# Office hours: an apparent exponent raised by the delay

**Student:** My slow parameter analyser stresses the gate of a SiC MOSFET for 10 s and reads the threshold 1 s after the stress ends. The drift against stress time has a slope of a few tenths on log-log axes. Surely that is a power law with its own exponent?

**Lecturer:** Let me build a counterexample, a model device with no power law in it. Its oxide traps are initially empty. A trap with time constant $\tau$ fills as $1-e^{-t/\tau}$ under stress and empties as $e^{-t/\tau}$ afterwards. The traps are spread evenly in $\ln\tau$ over all $\tau$, and when full, those in $d\ln\tau$ shift the threshold by $K\,d\ln\tau$. Count the shift $D$ as positive. After stress $t_s$ and delay $t_m$,

$$D=K\int_0^\infty\left(1-e^{-t_s/\tau}\right)e^{-t_m/\tau}\,\frac{d\tau}{\tau}.$$

With $u=1/\tau$ this is a Frullani integral:

$$D=K\int_0^\infty\frac{e^{-t_mu}-e^{-(t_s+t_m)u}}{u}\,du=K\ln(1+r),\qquad r=\frac{t_s}{t_m}.$$

**Student:** Could I have guessed that form from dimensions?

**Lecturer:** Part of it. $K$ carries the volts, and the two times can enter through their ratio alone, so $D=Kf(r)$. The integral supplies $f$. The local log-log slope in stress time, at fixed delay, is then

$$n=\frac{d\ln D}{d\ln t_s}=\frac{r}{(1+r)\ln(1+r)}.$$

$K$ has cancelled: a small or large $K$ rescales the drift and leaves $n$ alone. Changing the delay at fixed stress gives $d\ln D/d\ln t_m=-n$, because $D$ depends on the ratio.

## The two ends

**Student:** Then show me the limits, with corrections.

**Lecturer:** For short stress or long delay, $r\ll1$, expand $\ln(1+r)=r-r^2/2+\dots$:

$$D\simeq K\left(r-\frac{r^2}{2}\right),\qquad n\simeq1-\frac r2.$$

For long stress or short delay, $r\gg1$, write $L=\ln r$. Then $\ln(1+r)\simeq L+1/r$ and $r/(1+r)\simeq1-1/r$, so

$$D\simeq K\left(L+\frac1r\right),\qquad n\simeq\frac1L-\frac1r\left(\frac1L+\frac1{L^2}\right).$$

The slope falls from 1 towards zero, as $1/\ln r$. At a delay of 1 s:

| Stress (s) | $n$, full formula | Leading form | With first correction |
|---|---|---|---|
| 0.1 | 0.9538 | 1 | 0.9500 |
| 10 | 0.3791 | 0.4343 | 0.3720 |
| 1000 | 0.1446 | 0.1448 | 0.1446 |

The first row uses the short-stress form, the other two the long-stress form.

**Student:** Where does one regime hand over to the other?

**Lecturer:** The leading drifts, $Kr$ and $K\ln r$, never cross, since $r>\ln r$. Use the slopes. Their leading forms, 1 and $1/\ln r$, meet at $r=e$, where the full formula gives $n=$ 0.557. Another marker is $n=1/2$. With $y=1+r$ it requires $\ln y=2-2/y$. Setting $w=-2/y$ turns this into $we^w=-2e^{-2}$. The root $w=-2$ means $r=0$, which we discard because $n\to1$ there. The principal Lambert branch $W_0$ gives the other:

$$r_{1/2}=-\frac{2}{W_0(-2e^{-2})}-1.$$

That is $r_{1/2}=$ 3.92, or a stress of 3.92 s at your delay. Your 10 s stress lies beyond both markers, and the model's slope there is 0.379.

## "But my plot is straight"

**Student:** I fitted a whole decade, from 10 s to 100 s, not a tangent at one point.

**Lecturer:** The line through the two end points has slope

$$p=\frac{\ln(D_2/D_1)}{\ln(t_2/t_1)},$$

which is the average of $n$ over $\ln t_s$. Here it is 0.284. A slope can be computed from any two points; a power law needs the slope to stay put. Differentiate $\ln n$:

$$\frac{dn}{d\ln r}=n\left(\frac1{1+r}-n\right).$$

Since $\ln(1+r)<r$, we have $n>1/(1+r)$, and the derivative is negative for every $r>0$. No interval of stress time has a constant exponent.

**Student:** Does it matter, if I use the line as a convenient fit?

**Lecturer:** It matters when you extrapolate. Take an assumed $K=$ 20 mV. The drift at 10 s is 48.0 mV. The tangent power law from that point predicts 275 mV at 1000 s, while the model itself gives 138 mV. The tangent overshoots because $n$ decreases along the way.

## Taking the delay away

**Student:** Here is my objection. Let $t_m\to0$ and your drift diverges. The formula must be wrong.

**Lecturer:** The premise of arbitrarily fast traps causes that. Give the distribution a shortest time $\tau_0$, so that $u$ stops at $1/\tau_0$. Subtracting the missing tail gives

$$\frac DK=\ln(1+r)-E_1\!\left(\frac{t_m}{\tau_0}\right)+E_1\!\left(\frac{t_s+t_m}{\tau_0}\right),\qquad E_1(x)=\int_x^\infty\frac{e^{-v}}v\,dv.$$

There is now a second ratio, $t_m/\tau_0$, with its own two regimes. For $t_m\gg\tau_0$ the drift is reduced by less than $K(\tau_0/t_m)e^{-t_m/\tau_0}$, because $E_1(x)<e^{-x}/x$. For $t_m\ll\tau_0\ll t_s$, use $E_1(x)\simeq-\gamma-\ln x+x$ at small $x$, with $\gamma$ Euler's constant:

$$\frac DK\simeq\ln\frac{t_s}{\tau_0}+\gamma-\frac{t_m}{\tau_0}\left(1-\frac{\tau_0}{t_s}\right).$$

The divergence is gone. Equating the leading drifts $K\ln(t_s/t_m)$ and $K[\ln(t_s/\tau_0)+\gamma]$ puts the crossover at $t_m=\tau_0e^{-\gamma}$.

**Student:** And the slope without delay?

**Lecturer:** At $t_m=0$ and $t_s\gg\tau_0$, the derivative of $D/K$ with respect to $\ln t_s$ tends to 1, so

$$n_0\simeq\frac1{\ln(t_s/\tau_0)+\gamma}.$$

For an assumed $\tau_0=$ 1 µs and your 10 s stress, $n_0=$ 0.0599. With the 1 s delay the same traps show 0.379. The delay multiplies the apparent exponent by 6.33. It removes the signal of the fast traps, so the same increment per $\ln t_s$, reduced by the factor $r/(1+r)$, is divided by a smaller total.

The apparent exponent stays close to $n_0$ for delays far below $\tau_0$, then climbs towards 1 as the delay grows past the stress time; without a shortest time it would keep falling as the delay shrinks. The curves show $n$ against $t_m$ for a fixed stress of 10 s, with $\tau_0=$ 1 µs in the curve that levels off.

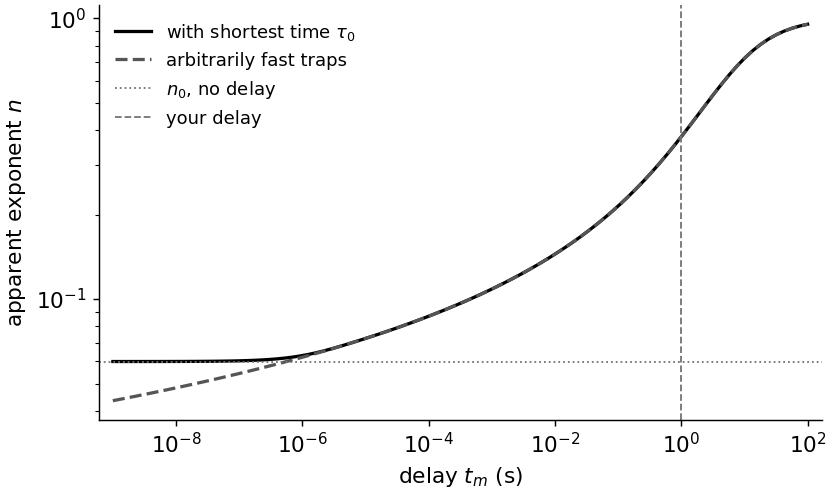

**Student:** So how would I tell your model from a real power law?

**Lecturer:** Use the scaling. Multiply stress and delay by the same factor $\lambda$, keeping both delays far above $\tau_0$. In this model $r$ is unchanged, so the drift is unchanged up to the exponentially small terms we bounded. Suppose instead that the drift has the form $A\,t_s^{a}\,g(t_s/t_m)$ with $a\neq0$. It then changes by $\lambda^a$, whatever the function $g$ does. If your drift changes under this test, my model with its even spread of traps is ruled out. If it stays put, so is that power law.